Site counts and size scaling of turnover on a truncated octahedron

Student: Semi-hydrogenation turns an alkyne and H₂ into an alkene. Suppose I have palladium particles of several sizes and want to know whether terraces or edges do the work. Why should particle size tell me anything about that?

Lecturer: Because at large size the number of terrace atoms grows as the square of the size and the number of edge atoms only linearly, while the number of corner atoms stays fixed. We derive the counts first and the rates afterwards. Here are the geometric premises. Every particle is a perfect fcc crystal with cubic lattice parameter a. Its shape is the regular truncated octahedron, with six square (100) faces and eight hexagonal (111) faces. Every edge holds m atoms, both ends included, and m ≥ 2. All particles in a sample are identical, and every surface atom is open to the gas.

Student: A shape is not yet a list of atoms. Which atoms are in?

Lecturer: Measure lengths in units of a/2 from the particle centre and put s = m − 1. The atoms are the integer points (x, y, z) that satisfy three conditions:

(1) x + y + z has the same parity as s,
(2) |x| + |y| + |z| ≤ 3s,
(3) |x|, |y| and |z| are each ≤ 2s.

Condition (1) selects an fcc lattice. The twelve nearest neighbours of a point are reached by changing two of its coordinates by ±1 each. Condition (2) cuts out an octahedron, and condition (3) cuts off its six tips.

Student: How do I know that this has m atoms on every edge?

Lecturer: List the edges. Where a square meets a hexagon we have, for example, x = 2s and y + z = s with y, z ≥ 0. Then y runs from 0 to s, which gives s + 1 = m atoms. Each of the six squares has four such edges, so there are 24. Where two hexagons meet we have, for example, z = 0 and x + y = 3s. Condition (3) then lets x run from s to 2s, which again gives m atoms. There are four such edges in each of the planes x = 0, y = 0 and z = 0, so there are 12. The total is 36 edges of m atoms each.

Student: Now count all the atoms. Can you do it without looking anything up?

Lecturer: Start with the octahedron of condition (2) and slice it at fixed x. Let L = 3s − |x|. The slice holds the points with |y| + |z| ≤ L, and by condition (1) y + z has the parity of L. Put p = y + z and q = y − z. Then |y| + |z| is the larger of |p| and |q|, so p and q each run from −L to L in steps of 2. Each takes L + 1 values, and the slice holds (L + 1)² atoms.

The middle slice has (3s + 1)² atoms. The slices on either side of it have (3s)², (3s − 1)², …, 1. With 1² + 2² + … + n² = n(n + 1)(2n + 1)/6, the octahedron holds

(3s + 1)² + s(3s + 1)(6s + 1) = 18s³ + 18s² + 7s + 1.

Condition (3) removes from each tip the slices with |x| > 2s. These have 1², 2², …, s² atoms, which is s(s + 1)(2s + 1)/6 per tip.

Student: Couldn't an atom be removed by two tips at once?

Lecturer: It would need two coordinates larger than 2s in magnitude. Their sum would exceed 4s, which violates condition (2). So the six tips are disjoint and together hold s(s + 1)(2s + 1) = 2s³ + 3s² + s atoms. Subtracting,

N = 16s³ + 15s² + 6s + 1.

Putting s = m − 1 gives

N = 16m³ − 33m² + 24m − 6.

Student: Then the surface. Which atoms count as surface atoms?

Lecturer: Those with fewer than twelve nearest neighbours. By condition (1) the sum |x| + |y| + |z| changes in steps of 2 from atom to atom. If it is at most 3s − 2 and every coordinate is at most 2s − 1 in magnitude, then all twelve neighbours satisfy (2) and (3), and the atom is in the bulk. If the sum equals 3s, raising two magnitudes by 1 leads outside. If one magnitude equals 2s, raising it leads outside. So the surface atoms are exactly those that reach a bound in (2) or (3).

Student: An edge atom lies on two faces and a corner atom on three. If I add up faces, I count them repeatedly.

Lecturer: So we sort the atoms into classes that do not overlap.

Corners: these are the points (2s, s, 0) with all permutations and signs. There are six permutations and four sign choices, so N_C = 24.

Edges: each of the 36 edges has m − 2 atoms between its ends, so N_E = 36(m − 2).

Square terraces: on x = 2s the interior atoms have |y| + |z| ≤ s − 2. By the slice rule there are (s − 1)² = (m − 2)² of them. Six squares give 6(m − 2)².

Hexagonal terraces: in the octant of positive coordinates the interior atoms have x + y + z = 3s with each coordinate between 1 and 2s − 1. Subtract 1 from each coordinate. We then need three non-negative integers with sum 3s − 3, none of them above 2s − 2. Without the upper limit there are (3s − 1)(3s − 2)/2 choices. Those in which a chosen integer is at least 2s − 1 number s(s − 1)/2, and two integers cannot both be that large, because their sum would be too big. The count per hexagon is therefore

(3s − 1)(3s − 2)/2 − 3s(s − 1)/2 = 3s² − 3s + 1 = 3m² − 9m + 7.

Eight hexagons give 8(3m² − 9m + 7).

Student: Is anything left over?

Lecturer: No. Take an atom on a square, say |x| = 2s. Either |y| + |z| ≤ s − 2 and it is a terrace atom, or |y| + |z| = s. In the second case it is a corner if y or z vanishes, and an edge atom otherwise. Now take a surface atom on no square. Its magnitudes add to 3s and each is below 2s, so at most one coordinate is zero. If one is zero, the atom lies between the ends of a hexagon–hexagon edge. If none is zero, it is a hexagonal terrace atom. Adding the classes,

N_S = 24 + 36(m − 2) + 6(m − 2)² + 8(3m² − 9m + 7) = 30m² − 60m + 32.

In terms of s this is N_S = 30s² + 2.

Student: You put two kinds of edge into one class. What entitles you to that?

Lecturer: Their number of neighbours. On a hexagon–hexagon edge, at (x, y, 0), the missing neighbours are the one that raises both x and y, the two that raise x and change z, and the two that raise y and change z. That is five missing and seven present. On a square–hexagon edge, at (2s, y, z) with y and z positive, the four that raise x are missing, and so is the one that raises both y and z. Again seven are present. At the corner (2s, s, 0) the four that raise x are missing, and so are the two that raise y and change z, which leaves six. That the two edge types also share one activity is a premise of the kinetics.

Student: Then state the kinetic premises. I suspect the conclusion is hidden in them.

Lecturer: There are three. First, the sample is at steady state, and all sites see the same temperature and the same gas composition. Second, an atom of class i releases alkene at a mean rate t_i, its turnover frequency, which does not depend on particle size. Third, the classes are T for all terrace atoms, square and hexagonal together, E for edges and C for corners. From the counts,

N_T = 6(m − 2)² + 8(3m² − 9m + 7) = 30m² − 96m + 80.

Student: Does the second premise forbid coverage effects?

Lecturer: It allows t_i to contain the coverages of class i, provided that temperature and gas composition fix them. It excludes coverages that depend on how many atoms of another class are nearby. The alkene rate of one particle is then a sum over its atoms. Dividing by the number of surface atoms gives the turnover per surface atom,

τ = (t_T N_T + t_E N_E + t_C N_C)/N_S.

Dividing by the particle mass N·M, where M is the mass of one atom, gives the rate per mass,

r = (t_T N_T + t_E N_E + t_C N_C)/(N M).

Student: You still have m, and I want a diameter. A truncated octahedron has no single diameter.

Lecturer: So we need a convention. Let d be the diameter of the sphere whose volume equals N times the volume per atom, a³/4:

πd³/6 = N a³/4, hence d = a[3N/(2π)]^(1/3).

Define the length c = a(24/π)^(1/3) and the ratio u = c/d. Then N = 16/u³ for every m. Comparing this with N = 16s³ + 15s² + … and taking the cube root gives

d/c = s + 5/16 + terms of order 1/s.

So d is proportional to m at large size. Keeping the highest power of m in each count, we find

N_T/N_S → 1,
N_E/N_S → 36m/(30m²) = 6/(5m) → 6c/(5d),
N_C/N_S → 24/(30m²) = 4/(5m²) → 4c²/(5d²).

If one class alone is active, the turnover per surface atom scales as d⁰ for terraces, d⁻¹ for edges and d⁻² for corners.

Student: And per mass I multiply by the surface fraction?

Lecturer: Yes, because r = τ N_S/(N M), and N_S/N → 15/(8m) → 15c/(8d). That adds one factor 1/d to each law:

terraces: r → (t_T/M)·15c/(8d),
edges: r → (t_E/M)·9c²/(4d²),
corners: r → (t_C/M)·3c³/(2d³).

The powers are d⁻¹, d⁻² and d⁻³. The corner law holds at every m, since N_C = 24 and N = 16/u³.

Student: Suppose my log–log plot of turnover per surface atom has a slope between −1 and 0. That fits neither terraces nor edges. Is the model dead?

Lecturer: The integer slopes are limits. Let us find the next term. From d/c we have 1/s = u(1 + 5u/16 + …). Insert this into the fractions written in s:

N_T/N_S = 1 − (36s − 12)/(30s² + 2) = 1 − 6u/5 + …,
N_E/N_S = 36(s − 1)/(30s² + 2) = (6u/5)(1 − 11u/16 + …),
N_C/N_S = 24/(30s² + 2) = (4u²/5)(1 + 5u/8 + …).

Since u is proportional to 1/d, the local slopes d ln τ/d ln d are, to first order in u,

terraces: +6u/5,
edges: −1 + 11u/16,
corners: −2 − 5u/8.

A slope somewhat above −1 is therefore what active edges give at finite size.

The integer slopes are limits, and the plot shows how the exact fractions N_T/N_S, N_E/N_S and N_C/N_S approach them for particles from m = 3 to m = 30. The terrace points rise towards 1. The edge points lie below their limiting line and fall less steeply, while the corner points lie above theirs and fall more steeply.

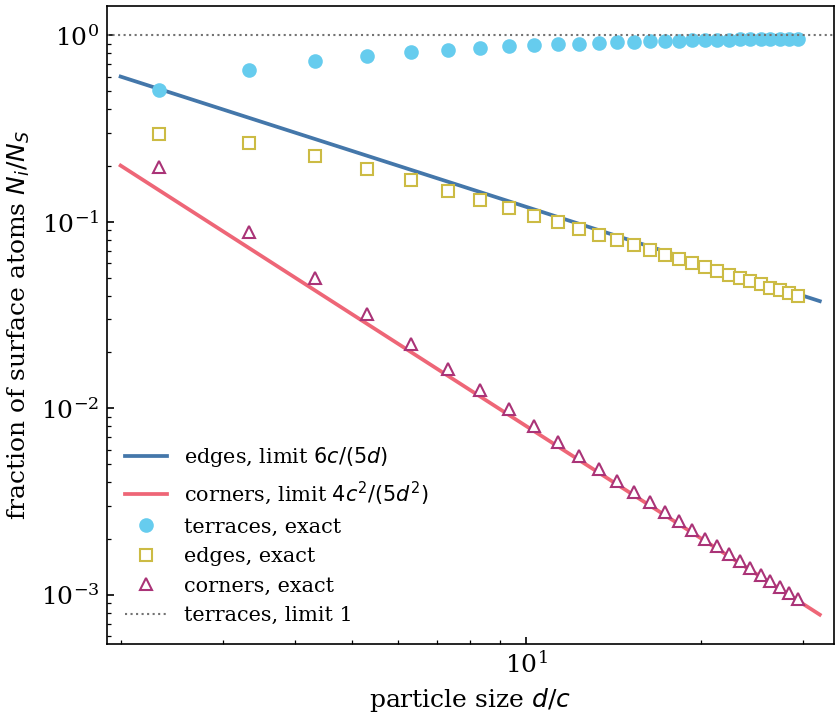

Student: So a terrace reaction, the one with d⁰, still depends on size?

Lecturer: It does, and with a definite sign. The derivative of (36s − 12)/(30s² + 2) with respect to s is −72(15s² − 10s − 1)/(30s² + 2)². The bracket 15s² − 10s − 1 equals 4 at s = 1 and increases from there. So the fraction of edge and corner atoms falls steadily with size, and the terrace fraction rises steadily towards 1.

Student: What if terraces and edges both make alkene?

Lecturer: Add the two expansions. To first order in u,

τ = t_T + (6u/5)(t_E − t_T).

Corners enter at order u². At large size τ tends to t_T, and it approaches that value from below if t_T > t_E and from above if t_E > t_T. The direction of the trend then tells you which of the two sites is faster.

Student: Give me numbers for the alkyne case, terraces against edges.

Lecturer: Take a model catalyst with fcc particles of palladium atoms, of mass 106.42 amu. Its lattice parameter is assumed to be 0.4 nm. The active class is assumed to release 10 alkene molecules per atom per second, and the other classes none. Compare particles with m = 4 and m = 10.

The small particle has N = 586, N_S = 272, N_T = 176 and N_E = 72. Its diameter is d = 2.62 nm.
The large particle has N = 12934, N_S = 2432, N_T = 2120 and N_E = 288. Its diameter is d = 7.34 nm.

If terraces are active, τ goes from 6.47 s⁻¹ on the small particle to 8.72 s⁻¹ on the large one. The rate per mass goes from 28.2 to 15.4 mol kg⁻¹ s⁻¹.

If edges are active, τ goes from 2.65 s⁻¹ to 1.18 s⁻¹. The rate per mass goes from 11.5 to 2.09 mol kg⁻¹ s⁻¹.

Student: The rate per mass falls in both cases. That alone does not decide between them.

Lecturer: Its sign does not, but the sign of the change in τ does. Between these two sizes the mean slope of ln τ against ln d is 0.289 for terraces and −0.780 for edges. For the rate per mass the slopes are −0.587 and −1.66. So if either terraces alone or edges alone are active in this model, a turnover per surface atom that rises from the small particle to the large one points to the terraces, and one that falls points to the edges.